# Bounce profile of a source line strapped at both ends

**Result.** A line of resistance $r$ per length receives a uniform current $i$ per length and is grounded at $x=0$ and $x=L$. Its potential above ground, the bounce, is

$$V(x)=\frac{r\,i}{2}\,x(L-x),\qquad V_{\max}=\frac{r\,i\,L^2}{8},\qquad \overline V=\frac{r\,i\,L^2}{12}.$$

The maximum lies at $x=L/2$. At fixed $r$ and $i$, halving $L$ divides both $V_{\max}$ and $\overline V$ by four.

**Premises and conventions.** The current is steady, and the potential depends on $x$ alone. The resistance per length $r$ is constant, and the injected current does not depend on $V$. The current $I(x)$ in the line counts as positive toward larger $x$, and $i>0$ means current entering the line. Straps are point contacts. They have zero resistance to ground in Problems 1 to 4 and a resistance $R_s$ from Problem 5 on.

The proof starts from one injector, sums over many, and extracts the maximum and the mean. Discrete injectors and resistive straps follow, and then a slit contact in a 3D NAND array.

## Problem 1. One injector

A current $J$ enters the line at $x=s$, with $0<s<L$. Show that

$$V(x)=\begin{cases} rJ\,x(L-s)/L, & x\le s,\\ rJ\,s(L-x)/L, & x\ge s.\end{cases}$$

**Solution.** Let $J_l$ flow to the left strap and $J_r$ to the right strap. Charge conservation gives $J_l+J_r=J$. The potential at the injector, computed along either branch, is

$$V(s)=r\,s\,J_l=r\,(L-s)\,J_r .$$

These two equations have the solution

$$J_l=J\,\frac{L-s}{L},\qquad J_r=J\,\frac{s}{L}.$$

No current enters between the injector and a strap, so the potential is linear there. It is $r x J_l$ on the left and $r(L-x)J_r$ on the right, which is the stated form.

## Problem 2. Uniform injection

Show that uniform injection gives $V(x)=\tfrac12 r i\,x(L-x)$ and $I(x)=i\,(x-L/2)$, so that each strap receives $iL/2$.

**Solution.** The line is linear, so the potentials of separate injectors add. The element $ds$ injects $J=i\,ds$. Elements with $s<x$ contribute through the second branch of Problem 1, and elements with $s>x$ through the first:

$$V(x)=\frac{r i}{L}\left[(L-x)\int_0^x s\,ds+x\int_x^L (L-s)\,ds\right].$$

The integrals are $x^2/2$ and $(L-x)^2/2$. Hence

$$V(x)=\frac{r i}{2L}\,x(L-x)\,\bigl[x+(L-x)\bigr]=\frac{r i}{2}\,x(L-x).$$

Ohm's law, $dV/dx=-rI$, gives the current:

$$I(x)=-\frac1r\frac{dV}{dx}=i\left(x-\frac L2\right).$$

Its derivative is $dI/dx=i$, as charge conservation requires. The left strap receives $-I(0)=iL/2$ and the right strap receives $I(L)=iL/2$.

## Problem 3. Maximum, mean and dissipated power

Show that $V_{\max}=r i L^2/8$ and $\overline V=r i L^2/12$. Show also that the line dissipates $P=r i^2L^3/12$, and that the bounce exceeds its mean on a fraction $1/\sqrt3$ of the length.

**Solution.** Completing the square gives

$$V(x)=\frac{r i}{2}\left[\frac{L^2}{4}-\left(x-\frac L2\right)^2\right].$$

The bracket is largest at $x=L/2$, where $V=r i L^2/8$. The mean over the length is

$$\overline V=\frac1L\int_0^L\frac{r i}{2}\,x(L-x)\,dx=\frac{r i}{2L}\left(\frac{L^3}{2}-\frac{L^3}{3}\right)=\frac{r i L^2}{12}.$$

Therefore $\overline V/V_{\max}=2/3$.

The ohmic power follows from the current of Problem 2:

$$P=\int_0^L r I^2\,dx=r i^2\int_0^L\left(x-\frac L2\right)^2dx=\frac{r i^2L^3}{12}.$$

The injected current delivers $\int_0^L iV\,dx=iL\,\overline V$ to the line, which is the same power. This confirms the factor 12 by a second route.

For the last claim, divide the completed square by $V_{\max}$:

$$\frac{V}{V_{\max}}=1-\left(\frac{2x}{L}-1\right)^2 .$$

This exceeds $2/3$ when $|2x/L-1|<1/\sqrt3$. The condition selects a central stretch of length $L/\sqrt3$, which is 57.7 % of the line.

## Problem 4. Discrete injectors

Injectors sit at $x_k=ka$ with $a=L/N$ and integer $N\ge2$, and each supplies the current $ia$. The injectors at $k=0$ and $k=N$ sit on the straps. Show that the potentials at the injectors equal those of uniform injection at the same points. Find the maximum, and the mean over the $N$ injectors $k=0,\dots,N-1$.

**Solution.** Neighbouring nodes are joined by the resistance $ra$. At an inner node the current leaving through the two resistors equals $ia$:

$$2V_k-V_{k-1}-V_{k+1}=r i a^2,\qquad V_0=V_N=0.$$

Try $V_k=\tfrac12 r i a^2\,k(N-k)$. It vanishes at both ends. Expanding the neighbouring products gives

$$(k-1)(N-k+1)+(k+1)(N-k-1)=2k(N-k)-2,$$

so the left side of the node equation is $\tfrac12 r i a^2\cdot2=r i a^2$, as required. The solution is unique: the difference of two solutions is linear in $k$ and vanishes at both ends, so it is zero. With $ka=x_k$ and $Na=L$,

$$V_k=\frac{r i}{2}\,x_k(L-x_k).$$

Between nodes the potential is linear, so the maximum lies at a node. For even $N$ it lies at $k=N/2$ and equals $r i L^2/8$. For odd $N$ the two central nodes share the maximum

$$\frac{r i a^2(N^2-1)}{8}=\frac{r i L^2}{8}\left(1-\frac1{N^2}\right).$$

The mean over the injectors follows from the sums of $k$ and $k^2$:

$$\frac{r i a^2}{2N}\sum_{k=0}^{N-1}k(N-k)=\frac{r i a^2(N^2-1)}{12}=\frac{r i L^2}{12}\left(1-\frac1{N^2}\right).$$

## Problem 5. Strap pitch and strap resistance

A periodic row of straps has pitch $L$, and each strap has resistance $R_s$ to ground. Show that

$$V_{\max}=\frac{r i L^2}{8}+R_s iL,\qquad \overline V=\frac{r i L^2}{12}+R_s iL .$$

Find the effect of halving the pitch, and the largest pitch that keeps $V_{\max}$ within a budget $V_b$.

**Solution.** By periodicity all straps have one common potential $V_s$. The line equations $dV/dx=-rI$ and $dI/dx=i$ contain $V$ through its derivative alone. The difference $V-V_s$ therefore obeys the grounded problem and has the profile of Problem 2. Each strap collects $iL/2$ from either side, so $V_s=R_s iL$. Adding $V_s$ to the maximum and the mean of Problem 3 gives the two formulas.

*Halving.* For $R_s=0$ both quantities are proportional to $L^2$, and half the pitch gives one quarter of each. For $R_s>0$ the maximum falls by the factor

$$\frac{V_{\max}(L)}{V_{\max}(L/2)}=\frac{4\,(rL+8R_s)}{rL+16R_s}.$$

This factor lies between 2 and 4. It is below 4 because $rL+8R_s<rL+16R_s$, and above 2 because $4rL+32R_s>2rL+32R_s$. The fourfold gain thus belongs to the rise above the strap potential, while the strap potential itself is halved.

*Budget.* The maximum grows with $L$, so the largest pitch satisfies $V_{\max}=V_b$:

$$\frac r8L^2+R_sL-\frac{V_b}{i}=0 .$$

The positive root is

$$L_b=\frac4r\left[\sqrt{R_s^2+\frac{rV_b}{2i}}-R_s\right].$$

## Problem 6. Metal slit contact between 3D NAND blocks

A metal wall fills the slit between two blocks and serves as the source line. It runs along $x$, across the bit lines. During a read, each bit line has one conducting string in the selected block, and all string currents enter this one wall at the positions of their bit lines. The wall is a model metal line with these parameters:

| Quantity | Value | Status |
|---|---|---|
| Resistivity $\rho$ | 150 Ω nm | assumed |
| Wall width $w$ | 100 nm | assumed |
| Wall height $t$ | 5000 nm | assumed |
| String current $I_0$ | 100 nA | assumed |
| Bit-line pitch $p$ | 40 nm | assumed |
| Strap resistance $R_s$ | 2 Ω | assumed |
| Strap pitch $L$ | 500 µm | given |
| Bounce budget $V_b$ | 10 mV | given |

Show that the given pitch breaks the budget and that half the pitch meets it. Find the largest admissible pitch.

**Solution.** Current along the wall crosses the area $wt$, so

$$r=\frac{\rho}{wt},\qquad i=\frac{I_0}{p}.$$

The values are $r=$ 0.300 Ω/µm and $i=$ 2.50 nA/nm.

One strap pitch holds $N=L/p=$ 12500 injectors, and half the pitch holds 6250. Place an injector at each strap. Both numbers are even, so by Problem 4 the maximum equals that of uniform injection. The mean rise over the injectors differs from $r i L^2/12$ by the fraction $1/N^2=$ 6.4 × 10⁻⁹ at the full pitch.

The formulas of Problem 5 give:

| Quantity | Pitch $L$ | Pitch $L/2$ |
|---|---|---|
| Maximum rise above the strap, $r i L^2/8$ | 23.4 mV | 5.86 mV |
| Mean rise above the strap, $r i L^2/12$ | 15.6 mV | 3.91 mV |
| Strap potential, $R_s iL$ | 2.50 mV | 1.25 mV |
| Maximum bounce | 25.9 mV | 7.11 mV |

In the last column, $L$ in the formulas is replaced by $L/2$. The first two rows fall fourfold and the third falls twofold. The maximum bounce falls by the factor 3.65.

The maximum bounce exceeds the budget of 10 mV at the given pitch and stays below it at half the pitch. The root from Problem 5 gives the largest admissible pitch of this model,

$L_b=$ 301 µm.

The maximum bounce $V_{\max}$ is plotted against the strap pitch $L$ for $R_s=$ 2 Ω and for ideal straps, with $r=$ 0.300 Ω/µm and $i=$ 2.50 nA/nm held fixed. The curve for the resistive straps crosses the budget at $L_b$, between half the given pitch, 250 µm, and the full pitch, 500 µm. Its distance from the curve for ideal straps is the strap potential $R_s iL$, which grows linearly with the pitch.

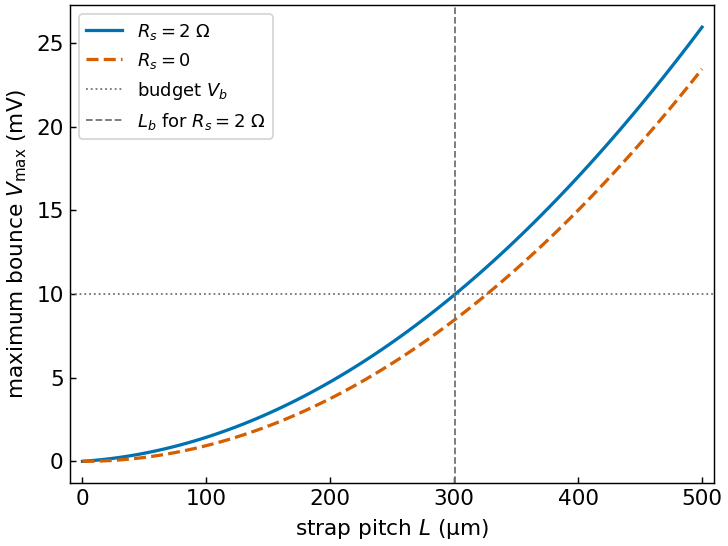

The bounce also separates the operating points of the cells. Let all selected cells share the gate potential $V_G$, and refer their gate voltage to the source line at the foot of their string. This voltage is $V_G-V(x)$. It is lower at midspan than at a strap by $r i L^2/8$, from which $R_s$ has cancelled. The difference is 23.4 mV at the given pitch and 5.86 mV at half the pitch.